# Maximum trench pitch for Ge islands at patterned sites alone

**Question.** Parallel trenches divide a surface into stripes, with pitches from 200 nm to 2000 nm. I deposit Ge from the vapour and want islands in the trenches but none on the terraces between them. What is the largest pitch that allows this, and how does it depend on deposition rate and surface diffusion?

## Answer

For trenches of width $b$, the largest pitch is

$$L_{\max}=b+\sqrt{\frac{8Dn_c}{F}} .$$

Here $F$ is the number of Ge adatoms supplied per area and time, $D$ is their surface diffusion coefficient, and $n_c$ is the adatom density (number per area) at which a terrace nucleates an island. The five problems below derive this result and apply it.

The premises are:

- The trenches are long and straight. The pitch $L$ is their repeat distance, so each terrace has width $w=L-b$.
- $F$ and $D$ are uniform and constant, and desorption is neglected.
- Both terrace edges are perfect sinks: the adatom density $n$ is zero there, and captured adatoms form the islands in the trenches.
- A terrace nucleates as soon as $n$ reaches $n_c$ anywhere on it. Until then, adatoms leave the terrace through its edges alone.

The coordinate $x$ runs across a terrace, from $-w/2$ to $w/2$, with $x=0$ on the midline.

### Problem 1: the adatom current

*Find the steady adatom current $J(x)$ per unit length of trench, counted positive towards larger $x$.*

**Solution.** The terrace is symmetric about its midline, so $J(0)=0$. In the steady state, the adatoms landing between the midline and a position $x>0$ must leave that strip through $x$. Per unit trench length they arrive at the rate $Fx$, hence

$$J(x)=Fx .$$

By symmetry the same formula holds for $x<0$, where the current is negative. Each edge receives $Fw/2$, and the two edges together take up the whole supply $Fw$ of the terrace.

### Problem 2: the steady profile and its peak

*Find the steady density $n_s(x)$ and its largest value.*

**Solution.** Fick's law, $J=-D\,dn_s/dx$, turns the current into a slope:

$$\frac{dn_s}{dx}=-\frac{F}{D}\,x .$$

Integrating with $n_s(\pm w/2)=0$ gives

$$n_s(x)=\frac{F}{2D}\left(\frac{w^2}{4}-x^2\right).$$

This parabola peaks on the midline, at

$$n_s(0)=\frac{Fw^2}{8D}.$$

Doubling the terrace width therefore quadruples the peak density.

### Problem 3: can the density overshoot during start-up?

*Deposition starts at $t=0$ on a terrace without adatoms. Show that $n$ stays below $n_s$ at every finite time, and find the density on the midline.*

**Solution.** Before any terrace nucleation, the density obeys

$$\frac{\partial n}{\partial t}=D\frac{\partial^2 n}{\partial x^2}+F .$$

The deficit $u=n_s-n$ then obeys the diffusion equation without a source, $\partial u/\partial t=D\,\partial^2u/\partial x^2$. It vanishes at both edges and starts as $u(x,0)=n_s(x)$, which is positive inside the terrace. By the maximum principle for the diffusion equation, $u$ remains positive inside at every finite time. Thus $n<n_s$ there, and no overshoot occurs.

To find the time course, expand the initial deficit in the cosines that vanish at the edges, $\cos(q_kx)$ with $q_k=(2k+1)\pi/w$ and $k=0,1,2,\dots$ Two integrations by parts give the coefficients

$$a_k=\frac{2}{w}\int_{-w/2}^{w/2}n_s(x)\cos(q_kx)\,dx=\frac{4Fw^2}{\pi^3D}\,\frac{(-1)^k}{(2k+1)^3}.$$

Each cosine decays as $e^{-Dq_k^2t}$. With $\tau=w^2/(\pi^2D)$, the midline density is

$$n(0,t)=\frac{Fw^2}{8D}\left[1-\frac{32}{\pi^3}\sum_{k=0}^{\infty}\frac{(-1)^k}{(2k+1)^3}\,e^{-(2k+1)^2t/\tau}\right].$$

At $t=0$ the sum equals $\pi^3/32$ and the density is zero, as required. At long times the density tends to the steady peak.

### Problem 4: the maximum pitch

*Find the largest pitch at which the terraces never nucleate.*

**Solution.** There are two cases.

- If $Fw^2/(8D)\le n_c$, Problem 3 gives $n(x,t)<n_s(x)\le n_s(0)\le n_c$ inside the terrace at every finite time. The threshold is never reached.
- If $Fw^2/(8D)>n_c$, the midline density tends to a limit above $n_c$. It must reach $n_c$ at some finite time if no other point has done so first, so the terrace nucleates.

The largest permitted terrace width is therefore $w_c=\sqrt{8Dn_c/F}$. Adding the trench width gives the pitch:

$$\boxed{L\le L_{\max}=b+\sqrt{\frac{8Dn_c}{F}}}$$

For trenches of vanishing width this becomes $L_{\max}=\sqrt{8Dn_c/F}$. At fixed $D$ and $n_c$, a terrace twice as wide requires a deposition rate four times lower.

### Problem 5: Ge on stripes

*A model Ge surface at 873 K receives 10¹³ adatoms per cm² and second. Its trenches are 100 nm wide, and the pitches are 200, 500, 1000 and 2000 nm. Which stripes keep their terraces free of islands, and what would bring the widest pitch within the limit?*

**Solution.** Take $D=D_0e^{-E/(k_BT)}$ with an assumed prefactor $D_0$ of 0.001 cm²/s and an assumed barrier $E$ of 0.7 eV. The threshold density $n_c$ is assumed to be 10¹¹ cm⁻². The results below belong to this model.

The diffusion coefficient is 9.10 × 10⁻⁸ cm²/s. The largest terrace width is then 853 nm, and the largest pitch is

**$L_{\max}$ = 953 nm.**

The peak densities follow from $F(L-b)^2/(8D)$. Where this value exceeds $n_c$, it is the density the terrace would approach if it did not nucleate.

| Pitch (nm) | Peak density (cm⁻²) | Islands on terrace? |
|---:|---:|:---|
| 200 | 1.37 × 10⁹ | no |
| 500 | 2.20 × 10¹⁰ | no |
| 1000 | 1.11 × 10¹¹ | yes |
| 2000 | 4.96 × 10¹¹ | yes |

At the pitch of 1000 nm, the series of Problem 3 puts the midline at the threshold after 20.9 ms of deposition.

The pitch of 2000 nm can be brought to the limit in two ways:

1. **Lower the deposition rate.** At the same temperature and threshold, the condition is
 $$F\le\frac{8Dn_c}{(L-b)^2},$$
 which gives at most 2.02 × 10¹² adatoms per cm² and second.

2. **Raise the temperature.** At the original rate, and with $n_c$ assumed independent of temperature, setting $D_0e^{-E/(k_BT)}=F(L-b)^2/(8n_c)$ gives
 $$T_{\min}=\frac{E}{k_B\ln\!\left[\dfrac{8D_0n_c}{F(L-b)^2}\right]},$$
 or 1054 K.

Either change alone makes $L_{\max}$ equal to 2000 nm in this model, so all four stripe patterns then nucleate islands in their trenches and none on their terraces.

At 1054 K the largest pitch is greater than at 873 K for every deposition rate $F$ plotted, with $b$ fixed at 100 nm and $n_c$ at 10¹¹ cm⁻². The curve for 873 K meets the widest pitch, 2000 nm, at the lowered rate, and the curve for 1054 K meets it at the original rate.

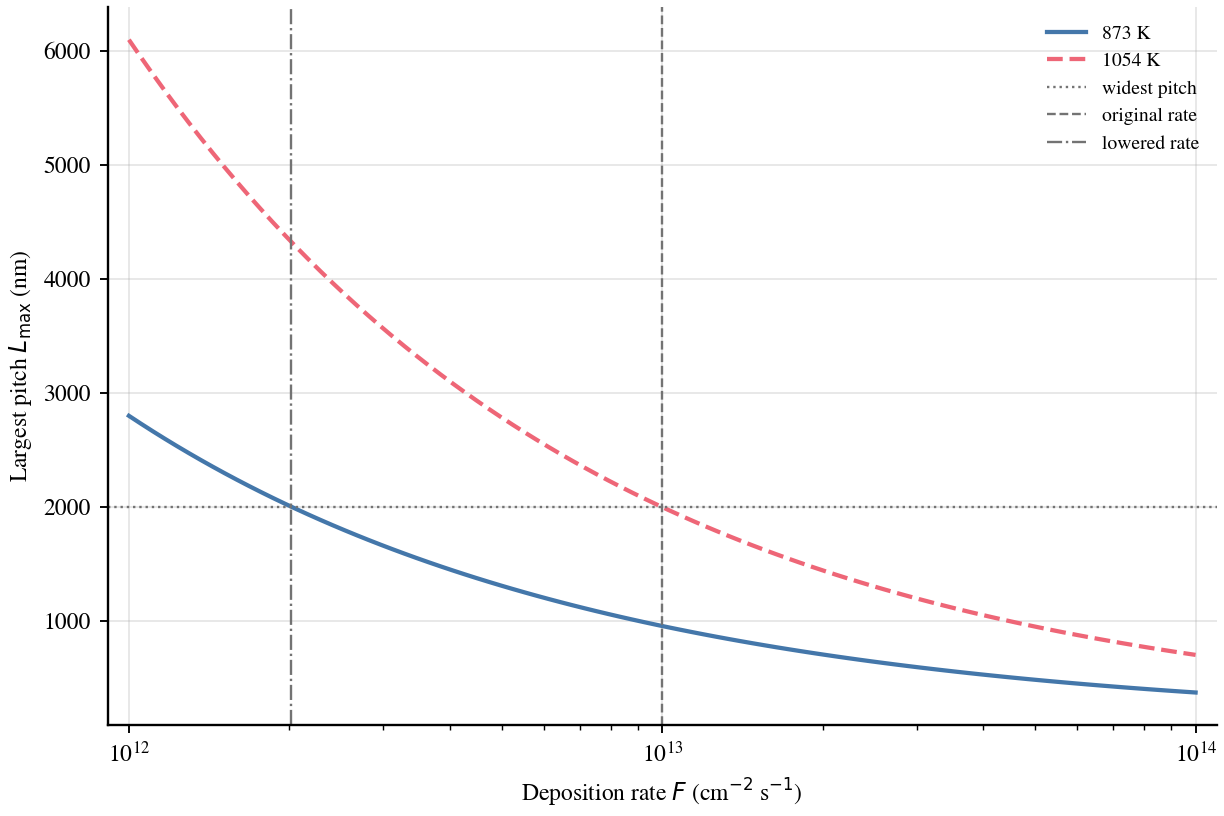

